# Euclidean normaliser and equivalent descriptions: wurtzite ZnO

## Conventions

An isometry is written $(W,w)$ and acts on fractional coordinates as $x\mapsto Wx+w$. $G$ is a space group, $T$ its lattice of translations and $P$ its point group, the set of all linear parts $W$. The Euclidean normaliser $N$ is the group of all isometries $n$ with $nGn^{-1}=G$.

A structure $X$ is a set of labelled sites that is mapped onto itself by every element of $G$. An equivalent description of $X$ is an image $nX$ with $n\in N$, referred to the same basis vectors and to the same list of operations. Sites are moved and the axes are kept; moving the sites by $t$ has the same effect on coordinates as moving the origin by $-t$.

The structure factor is $F(\mathbf h)=\sum_j f_j\,e^{2\pi i\,\mathbf h\cdot x_j}$, summed over the sites of one cell, with real weights $f_j$ and integer indices $\mathbf h=(h,k,l)$.

## Statement

**1. Translations.** A translation $t$ belongs to $N$ exactly when
$$(W-I)\,t\in T\quad\text{for all } W\in P .$$

**2. Number of descriptions.** Let $S$ be the group of those elements of $N$ that map $X$ onto itself. The equivalent descriptions correspond one to one to the cosets $nS$. If $S=G$ and the index is finite, their number is $[N:G]$. If $P$ leaves a direction fixed, the group $D$ of translations $d$ with $Wd=d$ for all $W\in P$ is continuous. The descriptions then form continuous families, and the number of families is $[N:DS]$ when this index is finite.

**3. Phases.** If $F(\mathbf h)\neq0$, its phase modulo $2\pi$ is the same for all permissible origins exactly when $\mathbf h\cdot t$ is an integer for every translation $t\in N$. For a product of non-zero structure factors, $\mathbf h$ is replaced by the sum of the indices.

**4. Wurtzite.** For $G=P6_3mc$, with the polar axis along $c$, the translations in $N$ are $(p,q,s)$ with integers $p,q$ and any real $s$. With $D=\{(0,0,s)\}$ and the inversion $\iota:x\mapsto -x$,
$$N=DG\,\cup\,D\iota G,\qquad [N:DG]=2 .$$
The index $[N:G]$ is infinite. A structure with $S=G$ has two continuous families of descriptions, one for each sense of the polar axis. A non-zero $F(hkl)$ has an origin-independent phase exactly when $l=0$.

## Proof of the general statements

**Translations.** Conjugation gives
$$(I,t)(W,w)(I,-t)=(W,\;w+(I-W)t).$$
Multiplication from the right by $(W,w)^{-1}$ leaves the pure translation $(I-W)t$. The conjugated operation is therefore in $G$ exactly when $(I-W)t\in T$. The same condition holds for $-t$, so the inclusion $tGt^{-1}\subseteq G$ is an equality.

It suffices to test generators of $P$, because
$$(WV-I)t=W(V-I)t+(W-I)t$$
and $W$ maps $T$ onto itself.

**Descriptions.** The equality $nX=n'X$ holds exactly when $n^{-1}n'\in S$, that is, when $n$ and $n'$ lie in the same coset of $S$. This gives the count $[N:S]$, which is $[N:G]$ for $S=G$.

For the continuous case, let $n\in N$ have linear part $R$. It turns a translation $d\in D$ into $Rd$. Since $R^{-1}WR\in P$, one has $WRd=R(R^{-1}WR)d=Rd$, so $Rd\in D$ and $D$ is normal in $N$. Two descriptions $nX$ and $n'X$ differ by an element of $D$ exactly when $n'\in DnS=nDS$. The families are thus counted by $[N:DS]$.

**Phases.** Moving all sites by $t$ gives
$$F(\mathbf h)\mapsto e^{2\pi i\,\mathbf h\cdot t}F(\mathbf h).$$
The factor is 1 exactly when $\mathbf h\cdot t$ is an integer. In a product the exponents add. The inversion $\iota$ gives $F(\mathbf h)\mapsto F(\mathbf h)^*$ for real weights, so it reverses the sign of every phase.

## Proof for $P6_3mc$

In the hexagonal basis, with angle $2\pi/3$ between $a$ and $b$, the group is generated by $T$ (integer vectors) and
$$6_3:\ (x-y,\;x,\;z+\tfrac12),\qquad m:\ (-y,\;-x,\;z).$$

**Translations.** For $t=(t_1,t_2,t_3)$ the two generators give
$$(I-W_6)t=(t_2,\;t_2-t_1,\;0),\qquad (I-W_m)t=(t_1+t_2,\;t_1+t_2,\;0).$$
The first vector is in $T$ exactly when $t_1$ and $t_2$ are integers. The second is then in $T$ as well, and $t_3$ remains free.

**Inversion.** Conjugation by $\iota$ turns $(W,w)$ into $(W,-w)$. Modulo $T$, each $w$ in $G$ is $0$ or $(0,0,\tfrac12)$, so $2w\in T$ and $(W,-w)\in G$. Hence $\iota\in N$.

**No further linear parts.** The linear part $R$ of an element of $N$ preserves $T$ and $P$. It keeps the sixfold axis, so $Rc=\pm c$. In the basal plane it permutes the six shortest lattice vectors $\pm a,\pm b,\pm(a+b)$, which form a regular hexagon with 12 symmetries. The 12 elements of $P$ supply all of these with $Rc=c$. The reflection $z\mapsto-z$ is $-I$ times the twofold rotation contained in $P$. Therefore $R=W$ or $R=-W$ with $W\in P$.

Multiplying an element of $N$ from the right by a suitable element of $G$ leaves $(I,v)$ or $(-I,v)=(I,v)\iota$. In both cases $v$ is a translation in $N$, so it lies in $D+T$. This proves the decomposition of $N$. The two parts are distinct because $-I\notin P$.

**Phases.** For $t=(p,q,s)$, $\mathbf h\cdot t=hp+kq+ls$. This is an integer for every real $s$ exactly when $l=0$.

## A closed model with two orbits

Species 1 and 2 occupy the orbits
$$(\tfrac13,\tfrac23,z_j),\quad(\tfrac23,\tfrac13,z_j+\tfrac12),\qquad j=1,2,$$
with $z_j$ taken modulo 1 and $u=z_2-z_1$ strictly between 0 and 1. The cell has four sites.

**Action of $N$.** A shift in $D$ gives $z_j\mapsto z_j+s$. The inversion sends the second site of each orbit to $(\tfrac13,\tfrac23,\tfrac12-z_j)$, so
$$\iota:\ z_j\mapsto\tfrac12-z_j,\qquad u\mapsto-u .$$
With the origin fixed by $z_1=0$, the equivalent descriptions are $z_2=u$ and $z_2=1-u$.

**The condition $S=G$.** A pure shift restores the structure exactly when $s$ is an integer. An inversion followed by a shift restores both distinguishable species exactly when a common $s$ satisfies $2z_j-\tfrac12-s\in\mathbb Z$ for $j=1,2$. Such an $s$ exists exactly when $2u$ is an integer. Thus $S=G$ for all $u$ in the interval except $u=\tfrac12$, where the two families merge into one.

A single orbit of this type does not show the doubling, since the shift $s=2z_1-\tfrac12$ after $\iota$ restores it. Two orbits of the same species do not show it either: $s=z_1+z_2-\tfrac12$ after $\iota$ exchanges $z_1$ and $z_2$.

**Structure factors.** With $\omega=e^{2\pi i/3}$, the sum over the four sites is
$$F(hkl)=\left[\omega^{h+2k}+(-1)^l\omega^{-(h+2k)}\right]\left[f_1e^{2\pi i l z_1}+f_2e^{2\pi i l z_2}\right].$$
For $l=0$ it equals $2(f_1+f_2)$ if $h+2k$ is divisible by 3, and $-(f_1+f_2)$ otherwise. Neither value contains $z_1$ or $z_2$.

To tell the two families apart, take the product
$$B=F(002)^2\,F(00\bar4),$$
whose indices add to zero. It is unchanged by $D$ and becomes $B^*$ under $\iota$. With $\theta=4\pi u$,
$$B=8\,(f_1+f_2e^{i\theta})^2(f_1+f_2e^{-2i\theta}).$$
Expansion gives the imaginary part $8f_1f_2(f_1-f_2)(2\sin\theta-\sin2\theta)$, hence
$$\operatorname{Im}B=16\,f_1f_2(f_1-f_2)\sin\theta\,(1-\cos\theta).$$
A non-zero value proves that the two families are different. A zero does not prove that they coincide: at $u=\tfrac14$ the product is real, although $u$ and $1-u$ differ.

## Numbers

For wurtzite ZnO the compiled room-temperature lattice constants are $a=$ 3.25 Å and $c=$ 5.207 Å (arXiv:1206.3780). Species 1 stands for Zn and species 2 for O. The model uses an assumed $u=$ 0.38 and assumed index-independent weights $f_1=$ 30 and $f_2=$ 8. A chosen shift $s=$ 0.1 moves the sites by 0.521 Å along $c$.

| Description | $z_1$ | $z_2$ | Modulus of $F(002)$ | Phase of $F(002)$ in degrees | Phase of $B$ in degrees |
|---|---:|---:|---:|---:|---:|
| original | 0 | 0.38 | 63.1 | -14.7 | -26.7 |
| original, shifted | 0.1 | 0.480 | 63.1 | 57.3 | -26.7 |
| inverted, $z_1=0$ | 0 | 0.620 | 63.1 | 14.7 | 26.7 |
| inverted, shifted | 0.1 | 0.720 | 63.1 | 86.7 | 26.7 |

The phases are principal values. Within each family the shift adds $2\pi\cdot2s$, or 72 degrees, to the phase of $F(002)$ and leaves the phase of $B$ unchanged. Between the families the phase of $B$ changes sign. By contrast, $F(100)=-(f_1+f_2)=$ −38 in all four rows.

For which $u$ does the phase of $B$ tell the two families apart? The plot shows this phase for the original and the inverted description against the $u$ of the original, with the weights held at $f_1=$ 30 and $f_2=$ 8. Inside the interval the two curves have opposite signs except where they meet at zero, at $u=\tfrac14$, $\tfrac12$ and $\tfrac34$; only at $u=\tfrac12$ do the families themselves coincide.

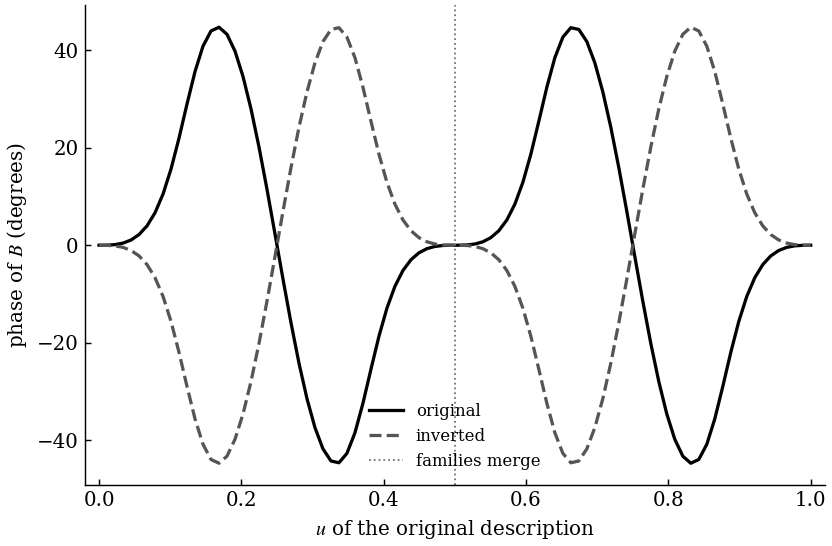

The descriptions represent congruent structures. The axial separation between sites $(\tfrac13,\tfrac23,z_1)$ and $(\tfrac13,\tfrac23,z_2)$ is $uc=$ 1.98 Å in the original description. The separation between $(\tfrac13,\tfrac23,z_1)$ and $(\tfrac23,\tfrac13,z_2-\tfrac12)$ is
$$\sqrt{\frac{a^2}{3}+\left(u-\tfrac12\right)^2c^2},$$
or 1.98 Å. Replacing $u$ by $1-u$ leaves the second expression unchanged. The first separation reappears between $z_1$ and $z_2-1$, because $(1-u)-1=-u$. Both distances are results of the model with the assumed $u$.

## Comparison with the general statement

The general count is $[N:DS]=[N:DG]=2$ for $u\neq\tfrac12$. The model gives the same two families explicitly, $z_2=u$ and $z_2=1-u$ at $z_1=0$. The infinite index $[N:G]$ appears as the free coordinate $z_1$ in each family.

The phase rule is reproduced as well. For $l=0$ the structure factor contains no $z_j$. For $l\neq0$ and $F\neq0$, the shift $s=1/(2l)$ reverses its sign, so its phase depends on the permissible origin. The product $B$ is unchanged by such shifts; when $\operatorname{Im}B\neq0$, the sign of $\operatorname{Im}B$ distinguishes the two families.